\section*{Finite nuclear size in states with $l>0$ and the case of $p_{1/2}$}

I use Hartree atomic units, so that $c=1/\alpha$, and I write $a=Z\alpha$ with $0<a<1$. The nucleus is static and infinitely heavy. Its charge density is $Z\rho(r)$, where $\rho$ is spherical, non-negative, normalised to one and zero beyond a radius $R$. Its moments are $\langle r^k\rangle=\int\rho\,r^k\,d^3r$. The electron moves in the electrostatic field of this charge, without radiative corrections. The finite-size shift $\Delta E$ is the energy for the extended nucleus minus the energy for a point nucleus, so a positive shift means weaker binding. By leading order I mean the leading term as $R\to0$ at fixed $Z$, $\alpha$ and nuclear shape.

\subsection*{Problem 1. The shift for a power-law density}

A point-nucleus state has the radial probability $D\,r^{2s}\,dr$ near the origin, with $s>0$. Find its shift to first order in the change of the potential and to leading order in $R$.

\paragraph{Solution.}
I divide the nucleus into spherical shells. A shell of unit charge and radius $r'$ gives the electron the potential energy $-1/r$ outside and $-1/r'$ inside. The change from the point-charge potential therefore comes from the shells with $r'>r$:
\begin{equation}
\Delta V(r)=Z\int_{r'>r}\rho(r')\left(\frac1r-\frac1{r'}\right)d^3r'\ \ge 0 .
\label{eq:dV}
\end{equation}
This vanishes for $r>R$, so at leading order I can use the power law throughout the region that contributes. Exchanging the two integrations gives
\begin{equation}
\Delta E^{(1)}=ZD\int d^3r'\,\rho(r')\int_0^{r'}r^{2s}\left(\frac1r-\frac1{r'}\right)dr
=\frac{ZD\,\langle r^{2s}\rangle}{2s\,(2s+1)} ,
\label{eq:master}
\end{equation}
since the inner integral equals $r'^{\,2s}[1/(2s)-1/(2s+1)]$. For a uniformly charged sphere the moments to insert are $\langle r^k\rangle=3R^k/(k+3)$.

\subsection*{Problem 2. Nonrelativistic states of any $l$}

Find the first-order shift of a Schr\"odinger state whose normalised radial function starts as $R_{nl}\simeq Nr^l$. Compare the hydrogen-like $np$ and $ns$ states.

\paragraph{Solution.}
The radial probability density is $r^2R_{nl}^2\simeq N^2r^{2l+2}$. I put $D=N^2$ and $s=l+1$ in Eq.~\eqref{eq:master}:
\begin{equation}
\Delta E^{(1)}=\frac{ZN^2\,\langle r^{2l+2}\rangle}{(2l+2)(2l+3)} .
\label{eq:nr}
\end{equation}
Each unit of $l$ raises the power of the nuclear radius by two. The hydrogen-like functions are proportional to $r^le^{-Zr/n}L_{n-l-1}^{2l+1}(2Zr/n)$. The norm of the Laguerre polynomial and its value at zero give
\begin{equation}
N_{nl}^2=\left(\frac{2Z}{n}\right)^{2l+3}\frac{(n+l)!}{2n\,(n-l-1)!\,[(2l+1)!]^2} .
\end{equation}
In particular $N_{n0}^2=4Z^3/n^3$ and $N_{n1}^2=4Z^5(n^2-1)/(9n^5)$. The shifts are then
\begin{equation}
\Delta E^{(1)}(ns)=\frac{2Z^4\langle r^2\rangle}{3n^3},\qquad
\Delta E^{(1)}(np)=\frac{Z^6(n^2-1)\langle r^4\rangle}{45\,n^5},
\end{equation}
and their ratio is
\begin{equation}
\frac{\Delta E^{(1)}(np)}{\Delta E^{(1)}(ns)}=\frac{n^2-1}{30\,n^2}\,\frac{Z^2\langle r^4\rangle}{\langle r^2\rangle} .
\label{eq:nrratio}
\end{equation}
In the Schr\"odinger theory this ratio vanishes as $(ZR)^2$ when the nucleus shrinks.

\subsection*{Problem 3. Dirac states at a point nucleus}

Find the power with which the Dirac density starts at the origin. Which states with $l>0$ have the same power as an $s$ state?

\paragraph{Solution.}
I write the upper and lower parts of the spinor as $P\,\Omega_{\kappa m}/r$ and $iQ\,\Omega_{-\kappa m}/r$, with spherical spinors $\Omega$ and $\int_0^\infty(P^2+Q^2)\,dr=1$. Here $\kappa=-(l+1)$ for $j=l+\frac12$ and $\kappa=l$ for $j=l-\frac12$. The energy including the rest energy is $\varepsilon c^2$. In the potential $-Z/r$ the column $y=(P,Q)^{\mathsf T}$ obeys
\begin{equation}
\frac{dy}{dr}=\left(\frac{A_\kappa}{r}+B\right)y,\qquad
A_\kappa=\begin{pmatrix}-\kappa&a\\-a&\kappa\end{pmatrix},\qquad
B=c\begin{pmatrix}0&1+\varepsilon\\1-\varepsilon&0\end{pmatrix}.
\label{eq:dirac}
\end{equation}
Near the origin the solutions are powers of $r$ whose exponents are the eigenvalues $\pm\gamma_\kappa$ of $A_\kappa$. The eigenvectors fix the ratio of the components:
\begin{equation}
\gamma_\kappa=\sqrt{\kappa^2-a^2},\qquad \frac QP\to\frac{\kappa\pm\gamma_\kappa}{a} .
\label{eq:origin}
\end{equation}
For the point nucleus I take the regular solution, with the upper sign. Its radial density starts as $P^2+Q^2\simeq D\,r^{2\gamma_\kappa}$, which defines $D$ for a Dirac state.

The exponent depends on $|\kappa|=j+\frac12$. For $j=l+\frac12$ it tends to the Schr\"odinger value $2l+2$ as $a\to0$. For $j=l-\frac12$ it tends to $2l$, the value that belongs to the orbital angular momentum $l-1$ of the small component $Q$. The states with $|\kappa|=1$ are $s_{1/2}$, with $\kappa=-1$, and $p_{1/2}$, with $\kappa=+1$. Thus $p_{1/2}$ is the one case with $l>0$ that shares the exponent of an $s$ state, and its small component has the angular form of an $s$ wave.

From here on I take $|\kappa|=1$ and write $\gamma=\sqrt{1-a^2}$. Equation~\eqref{eq:origin} gives the directions of the two columns at the origin:
\begin{equation}
y_s\propto r^\gamma\begin{pmatrix}1+\gamma\\-a\end{pmatrix},\qquad
y_p\propto r^\gamma\begin{pmatrix}a\\1+\gamma\end{pmatrix}.
\label{eq:dirs}
\end{equation}
The small component of $p_{1/2}$ therefore carries the fraction $(1+\gamma)/2$ of the density there, the same fraction as the large component of $s_{1/2}$.

\subsection*{Problem 4. The density ratio for equal $n$}

Find a constant matrix that turns the $ns$ solution into the $np_{1/2}$ solution, and use it to obtain $D_p/D_s$.

\paragraph{Solution.}
By the Sommerfeld formula the two point-nucleus states have the same energy,
\begin{equation}
\varepsilon=\left[1+\frac{a^2}{(n-1+\gamma)^2}\right]^{-1/2},
\label{eq:somm}
\end{equation}
and hence the same $B$. I look for a matrix $T$ that commutes with $B$ and satisfies $TA_{-1}=A_{+1}T$. The first condition is met by $B/c$ plus a multiple of the unit matrix, and the second fixes that multiple to be $a$:
\begin{equation}
T=\begin{pmatrix}a&1+\varepsilon\\1-\varepsilon&a\end{pmatrix}.
\end{equation}
So $Ty_s$ solves Eq.~\eqref{eq:dirac} with $\kappa=+1$. To normalise it I need three integrals over the $ns$ state. The virial theorem for a bound Dirac state in a Coulomb field states that $\int(P^2-Q^2)\,dr=\varepsilon$. With the normalisation this gives $\int P^2dr=(1+\varepsilon)/2$ and $\int Q^2dr=(1-\varepsilon)/2$. For the third integral I use two consequences of Eq.~\eqref{eq:dirac}:
\begin{align}
(PQ)'&=-\frac ar\,(P^2-Q^2)+c\left[(1-\varepsilon)P^2+(1+\varepsilon)Q^2\right],\\
(P^2+Q^2)'&=-\frac{2\kappa}{r}\,(P^2-Q^2)+4c\,PQ .
\end{align}
Both left sides integrate to zero. The first line yields $\int(P^2-Q^2)\,dr/r=c(1-\varepsilon^2)/a$, and the second then yields $\int PQ\,dr=\kappa(1-\varepsilon^2)/(2a)$. With $\kappa=-1$,
\begin{equation}
\begin{split}
\int_0^\infty|Ty_s|^2dr&=\left[a^2+(1-\varepsilon)^2\right]\frac{1+\varepsilon}{2}
+\left[a^2+(1+\varepsilon)^2\right]\frac{1-\varepsilon}{2}-2(1-\varepsilon^2)\\
&=\varepsilon^2-\gamma^2 .
\end{split}
\end{equation}
For $n=1$ Eq.~\eqref{eq:somm} gives $\varepsilon=\gamma$, and $T$ annihilates the state. For $n\ge2$ it gives $\varepsilon>\gamma$, and the normalised partner is $y_p=Ty_s/\sqrt{\varepsilon^2-\gamma^2}$, up to a sign. At the origin I apply $T$ to the first column of Eq.~\eqref{eq:dirs}:
\begin{equation}
T\begin{pmatrix}1+\gamma\\-a\end{pmatrix}=-(\varepsilon-\gamma)\begin{pmatrix}a\\1+\gamma\end{pmatrix}.
\end{equation}
The two columns have equal length, so
\begin{equation}
\frac{D_p}{D_s}=\frac{(\varepsilon-\gamma)^2}{\varepsilon^2-\gamma^2}=\frac{\varepsilon-\gamma}{\varepsilon+\gamma} .
\label{eq:ratio}
\end{equation}

\subsection*{Problem 5. Weak field and zero energy}

(a) Expand Eq.~\eqref{eq:ratio} for small $a$ and identify the result with the small component. (b) Find the density ratio for valence functions whose binding energy is set to zero in the region where the potential is $-Z/r$. Take them to be equally normalised, in the sense that $P$ oscillates with the same amplitude in both at large $Zr$.

\paragraph{Solution.}
(a) I have $\gamma=1-a^2/2+O(a^4)$ and $\varepsilon=1-a^2/(2n^2)+O(a^4)$. Therefore
\begin{equation}
\frac{D_p}{D_s}=(Z\alpha)^2\,\frac{n^2-1}{4n^2}+O(a^4).
\label{eq:weak}
\end{equation}
For comparison I solve the first row of Eq.~\eqref{eq:dirac} for $Q$, with the coefficient $c(1+\varepsilon)+a/r$ replaced by its nonrelativistic limit $2c$. For $\kappa=+1$ and $P=N_{n1}r^2$ this gives $Q=(P'+P/r)/(2c)=3N_{n1}r/(2c)$. The function $Q/r$ is finite at the origin, like an $s$ function, and its square divided by $N_{n0}^2$ is $a^2(n^2-1)/(4n^2)$. This is the leading term of Eq.~\eqref{eq:weak}.

(b) At $\varepsilon=1$ the second row of Eq.~\eqref{eq:dirac} reads $P=(\kappa Q-rQ')/a$. Inserting it in the first row gives
\begin{equation}
\left(r\frac{d}{dr}\right)^2Q+(2Zr-\gamma^2)\,Q=0 ,
\end{equation}
which is Bessel's equation of order $2\gamma$ in the variable $\xi=\sqrt{8Zr}$. With a constant $C$ the regular solution is
\begin{equation}
Q=Ca\,J_{2\gamma}(\xi),\qquad P=C\left[\kappa J_{2\gamma}(\xi)-\frac\xi2\,J_{2\gamma}'(\xi)\right].
\end{equation}
At large $\xi$ the second term sets the amplitude of $P$, and it is the same for $\kappa=\pm1$. Equal normalisation thus means equal $|C|$. At small $\xi$ I have $P\simeq C(\kappa-\gamma)J_{2\gamma}$, so that $P^2+Q^2\simeq2C^2(1-\kappa\gamma)J_{2\gamma}^2$ and
\begin{equation}
\frac{D_p}{D_s}=\frac{1-\gamma}{1+\gamma} .
\label{eq:zero}
\end{equation}
This is also the limit $n\to\infty$ of Eq.~\eqref{eq:ratio}. Since that expression increases with $\varepsilon$, the hydrogen-like ratio at any finite $n$ lies below Eq.~\eqref{eq:zero}.

\subsection*{Problem 6. From densities to shifts}

Without expanding in $\Delta V$, show that at leading order in $R$ the shifts of $np_{1/2}$ and $ns$ stand in the ratio $D_p/D_s$.

\paragraph{Solution.}
Let $(P_0,Q_0)$ be the normalised point-nucleus state and $(P,Q)$ the state for the extended nucleus. For $r>R$ both obey Eq.~\eqref{eq:dirac}, with energies that differ by $\Delta E$. It follows that $(P_0Q-Q_0P)'=-(\Delta E/c)(P_0P+Q_0Q)$, and integration gives
\begin{equation}
\Delta E\int_R^\infty(P_0P+Q_0Q)\,dr=c\,\bigl[P_0Q-Q_0P\bigr]_{r=R} .
\label{eq:wron}
\end{equation}
I scale $(P,Q)$ so that it tends to $(P_0,Q_0)$ as $R\to0$. The integral on the left then tends to one.

Near the nucleus I use $x=r/R$ and write the potential energy as $-Zv(x)/R$, with $v=1/x$ for $x\ge1$. In this variable $B$ acquires a factor $R$ and drops out at leading order, which leaves
\begin{equation}
\frac{dP}{dx}=-\frac\kappa x\,P+a\,v\,Q,\qquad \frac{dQ}{dx}=\frac\kappa x\,Q-a\,v\,P .
\label{eq:inner}
\end{equation}
I take $\kappa=-1$ first and call $t$ the value of $Q/P$ at $x=1$ for the solution that is regular at $x=0$. Outside the nucleus both powers of Eq.~\eqref{eq:origin} occur, with component ratios $t_\pm=(-1\pm\gamma)/a$:
\begin{equation}
P=p_0R^\gamma\left(x^\gamma+\eta\,x^{-\gamma}\right),\qquad
Q=p_0R^\gamma\left(t_+x^\gamma+t_-\eta\,x^{-\gamma}\right).
\end{equation}
The point-nucleus state has $\eta=0$, and $p_0^2=D_s/(1+t_+^2)=D_s(1+\gamma)/2$. Continuity of $Q/P$ at $x=1$ requires $\eta=(t_+-t)/(t-t_-)$. The right side of Eq.~\eqref{eq:wron} is $c\,p_0^2R^{2\gamma}\eta\,(t_--t_+)$. Using $t_+-t_-=2\gamma/a$ and $ca=Z$, I obtain
\begin{equation}
\Delta E=Z\,D\,R^{2\gamma}\,h,\qquad
h=\frac{\gamma}{1-\gamma}\,\frac{at+1-\gamma}{at+1+\gamma} .
\label{eq:h}
\end{equation}
The ratio $\tau=Q/P$ starts at zero and obeys $d\tau/dx=-2\tau/x-av(1+\tau^2)$. Equation~\eqref{eq:dV} implies $v\le1/x$, so the slope at $\tau=t_+$ is non-negative and $t\ge t_+>t_-$. Hence $h$ is finite and non-negative.

The rotation $(P,Q)\to(-Q,P)$ turns Eq.~\eqref{eq:inner} for $\kappa=-1$ into the same equation for $\kappa=+1$. It leaves both $P^2+Q^2$ and $P_0Q-Q_0P$ unchanged. Equation~\eqref{eq:h} therefore holds for $p_{1/2}$ with $D=D_p$ and the same number $h$, which cancels in the ratio:
\begin{equation}
\Delta E(np_{1/2})=\frac{\varepsilon-\gamma}{\varepsilon+\gamma}\,\Delta E(ns)
\ \simeq\ (Z\alpha)^2\,\frac{n^2-1}{4n^2}\,\Delta E(ns).
\label{eq:main}
\end{equation}
The first form holds at leading order in $R$ for hydrogen-like states with $0<a<1$, whatever the shape of $\rho$. The second form requires $a\ll1$ in addition.

The Schr\"odinger ratio \eqref{eq:nrratio} divided by the weak-field ratio \eqref{eq:weak} is $2c^2\langle r^4\rangle/(15\langle r^2\rangle)$. The small-component term thus exceeds the large-component term of Problem 2 when $R$ is smaller than the reduced Compton wavelength $1/c$.

\subsection*{Problem 7. The factors $h$ and $D$}

(a) Find $h$ for $a\to0$. (b) Find $h$ for a uniform sphere at any $a<1$. (c) Find $D$ for $2s$ and $2p_{1/2}$.

\paragraph{Solution.}
(a) To lowest order in $a$, Eq.~\eqref{eq:inner} with $\kappa=-1$ gives $P=x$ and $d(xQ)/dx=-avx^2$. Thus $t=-a\int_0^1x^2v\,dx$. Equation~\eqref{eq:master} with $s=1$ gives $\int_0^1x^2(1/x-v)\,dx=\langle r^2\rangle/(6R^2)$, so that
\begin{equation}
at\simeq-a^2\left(\frac12-\frac{\langle r^2\rangle}{6R^2}\right),\qquad h\to\frac{\langle r^2\rangle}{6R^2} .
\end{equation}
For an $s$ state Eq.~\eqref{eq:h} then reduces to Eq.~\eqref{eq:nr} with $l=0$.

(b) Inside a uniform sphere $v=(3-x^2)/2$. For $\kappa=-1$ I write $P$ as the sum of $w_kx^{k+1}$ over even $k$, and $Q$ as the same sum over odd $k$. With $w_0=1$ and $w_k=0$ for $k<0$, Eq.~\eqref{eq:inner} gives for $k\ge1$
\begin{equation}
\left[k+1-(-1)^k\right]w_k=(-1)^k\,\frac a2\,(3w_{k-1}-w_{k-3}),\qquad
t=\frac{w_1+w_3+\cdots}{w_0+w_2+\cdots} .
\label{eq:rec}
\end{equation}
This $t$ determines $h$ through Eq.~\eqref{eq:h}. First-order perturbation theory, which is Eq.~\eqref{eq:master} with $s=\gamma$, has the same form with $h$ replaced by
\begin{equation}
h^{(1)}=\frac{3}{2\gamma\,(2\gamma+1)(2\gamma+3)} .
\label{eq:h1}
\end{equation}
Both factors tend to $1/10$ as $a\to0$.

(c) For $n=2$, Eq.~\eqref{eq:somm} gives $\varepsilon=\sqrt{(1+\gamma)/2}$. With $u=Zr/\varepsilon$, substitution in Eq.~\eqref{eq:dirac} confirms the $2s$ solution
\begin{align}
P&=K\sqrt{1+\varepsilon}\;u^\gamma e^{-u/2}\left(2\varepsilon-\frac{u}{2\varepsilon-1}\right),\\
Q&=-K\sqrt{1-\varepsilon}\;u^\gamma e^{-u/2}\left(2\varepsilon+2-\frac{u}{2\varepsilon-1}\right).
\end{align}
The norm is a sum of three gamma-function integrals and gives $K^2=Z(2\varepsilon-1)/[8\varepsilon^2\,\Gamma(2\gamma+1)]$. At the origin $P^2+Q^2\simeq4K^2(1+\varepsilon)u^{2\gamma}$. Using $(2\varepsilon-1)(1+\varepsilon)=\varepsilon+\gamma$ and Eq.~\eqref{eq:ratio}, I find
\begin{equation}
D_{s,p}=\left(\frac Z\varepsilon\right)^{2\gamma+1}\frac{\varepsilon\pm\gamma}{2\varepsilon\,\Gamma(2\gamma+1)} ,
\label{eq:D2}
\end{equation}
with the upper sign for $2s$ and the lower sign for $2p_{1/2}$.

\subsection*{Problem 8. The levels without expansion in $R$}

Set up the eigenvalue condition for a uniform sphere with $B$ retained, so that the leading-order shifts can be checked at a given radius.

\paragraph{Solution.}
Inside the nucleus, $B$ adds $cR\,[(-1)^k\varepsilon-\kappa]\,w_{k-1}$ to the right side of the recurrence \eqref{eq:rec}. For $\kappa=-1$ the even and odd sums are $P$ and $Q$, so $Q/P=t$ at the surface. For $\kappa=+1$ they are $Q$ and $-P$, so $Q/P=-1/t$.

Outside I treat $\varepsilon$ as unknown and define $\mu=a/\sqrt{1-\varepsilon^2}$, $\nu=\mu\varepsilon-\gamma$ and $z=2cr\sqrt{1-\varepsilon^2}$. The substitution
\begin{equation}
P=\sqrt{1+\varepsilon}\;z^\gamma e^{-z/2}(F_1+F_2),\qquad
Q=-\sqrt{1-\varepsilon}\;z^\gamma e^{-z/2}(F_1-F_2)
\end{equation}
turns Eq.~\eqref{eq:dirac} into
\begin{equation}
z\frac{dF_1}{dz}=\nu F_1+(\mu-\kappa)F_2,\qquad
z\frac{dF_2}{dz}=(z-\nu-2\gamma)F_2-(\mu+\kappa)F_1 .
\end{equation}
Eliminating $F_2$ gives Kummer's equation for $F_1$. The solution for which $P$ and $Q$ decay is $F_1=U(-\nu,2\gamma+1,z)$ and $F_2=(\mu+\kappa)\,U(1-\nu,2\gamma+1,z)$, where $U$ is Tricomi's confluent hypergeometric function. The levels are the roots $\varepsilon$ of
\begin{equation}
\left.\frac QP\right|_{\text{inside},\ r=R}=-\sqrt{\frac{1-\varepsilon}{1+\varepsilon}}\;\left.\frac{F_1-F_2}{F_1+F_2}\right|_{r=R} .
\label{eq:match}
\end{equation}

\subsection*{Problem 9. The $2p_{1/2}$--$2s$ interval of Li-like Bi$^{80+}$}

Model the ion as three independent electrons in the field of a nucleus with $Z=83$, with the electron--electron interaction set to zero. Take a uniform sphere with an assumed root-mean-square radius $r_{\rm rms}=5.5$~fm. Find the finite-size contribution $\Delta\omega$ to the interval $E(1s^22p_{1/2})-E(1s^22s)$ in this model.

\paragraph{Solution.}
The two $1s$ electrons have the same shift in both configurations and cancel in the difference. Equations~\eqref{eq:h} and \eqref{eq:D2} give at leading order
\begin{equation}
\Delta\omega=\Delta E(2p_{1/2})-\Delta E(2s)
=-\frac{\gamma\,Z\,h\,R^{2\gamma}}{\varepsilon\,\Gamma(2\gamma+1)}\left(\frac Z\varepsilon\right)^{2\gamma+1}.
\label{eq:omega}
\end{equation}
The parameters are $a=0.6057$, $\gamma=0.7957$ and $\varepsilon=0.9476$. The sphere has the radius $R=\sqrt{5/3}\,r_{\rm rms}=7.10$~fm, which makes $cR=0.0184$. Twenty terms of Eq.~\eqref{eq:rec} give $t=-0.2523$ and $h=0.1221$, whereas Eq.~\eqref{eq:h1} gives $h^{(1)}=0.1584$.

For the check I solve Eq.~\eqref{eq:match} for both states, evaluating the interior series at the energy that includes the leading-order shift. The three calculations give, in eV:

\begin{center}
\begin{tabular}{lccc}
\hline
 & $\Delta E(2s)$ & $\Delta E(2p_{1/2})$ & $\Delta\omega$\\
\hline
First order in $\Delta V$, Eq.~\eqref{eq:h1} & $17.23$ & $1.501$ & $-15.73$\\
Leading order in $R$, Eq.~\eqref{eq:h} & $13.27$ & $1.156$ & $-12.12$\\
Matching, Eq.~\eqref{eq:match} & $13.00$ & $1.149$ & $-11.85$\\
\hline
\end{tabular}
\end{center}

First-order perturbation theory has the same ratio of shifts as Eq.~\eqref{eq:main}, but each of its shifts is larger than the leading-order one by the factor $h^{(1)}/h=1.30$. The leading-order $\Delta\omega$ differs from the matching result by $2.3$ percent.

The expressions for the ratio of $p$ to $s$ take the following values:

\begin{center}
\begin{tabular}{lc}
\hline
Schr\"odinger shifts, Eq.~\eqref{eq:nrratio} & $2.21 \times 10^{-6}$\\
Weak field, $3(Z\alpha)^2/16$ & $0.0688$\\
Leading order in $R$, $(\varepsilon-\gamma)/(\varepsilon+\gamma)$ & $0.0871$\\
Shifts from matching, Eq.~\eqref{eq:match} & $0.0884$\\
Zero-energy densities, $(1-\gamma)/(1+\gamma)$ & $0.114$\\
\hline
\end{tabular}
\end{center}

The Schr\"odinger ratio is more than four orders of magnitude below the Dirac ratio. Relative to $(\varepsilon-\gamma)/(\varepsilon+\gamma)$, the weak-field form is $21$ percent low, and the zero-energy form, which puts $\varepsilon=1$, is $31$ percent high.

The comparison of $(\varepsilon-\gamma)/(\varepsilon+\gamma)$ with its two approximations extends to other nuclear charges in the figure, which shows the three ratios against $Z$ for $n=2$ and marks bismuth at $Z=83$; none of them depends on the radius or shape of the nucleus. The weak-field form merges with the leading-order ratio at small $Z$ and falls increasingly below it as $Z$ grows. The zero-energy form lies above it at every $Z$, by a factor that tends to $4/3$ in a weak field.

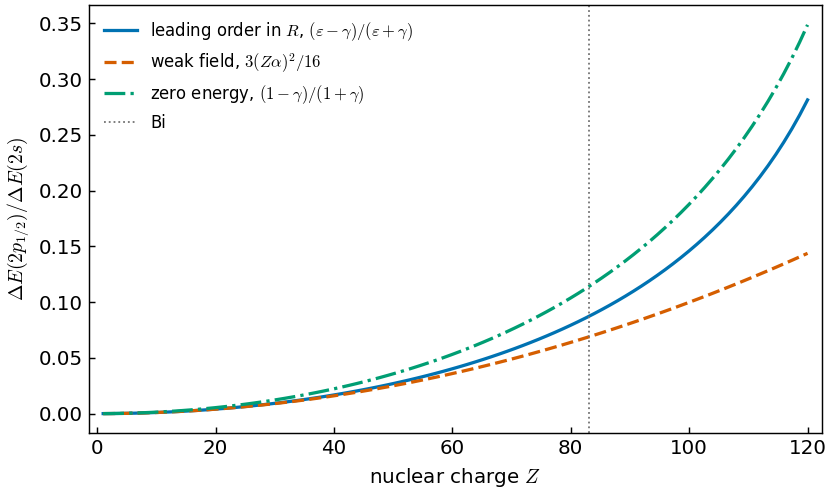

In this model the extended nucleus raises both levels, and the $2p_{1/2}$ shift cancels $8.7$ percent of the $2s$ shift at leading order. The $2p_{1/2}$--$2s$ interval is lowered by $12.1$~eV according to Eq.~\eqref{eq:omega}, and by $11.8$~eV when the higher orders in $R$ are included through Eq.~\eqref{eq:match}.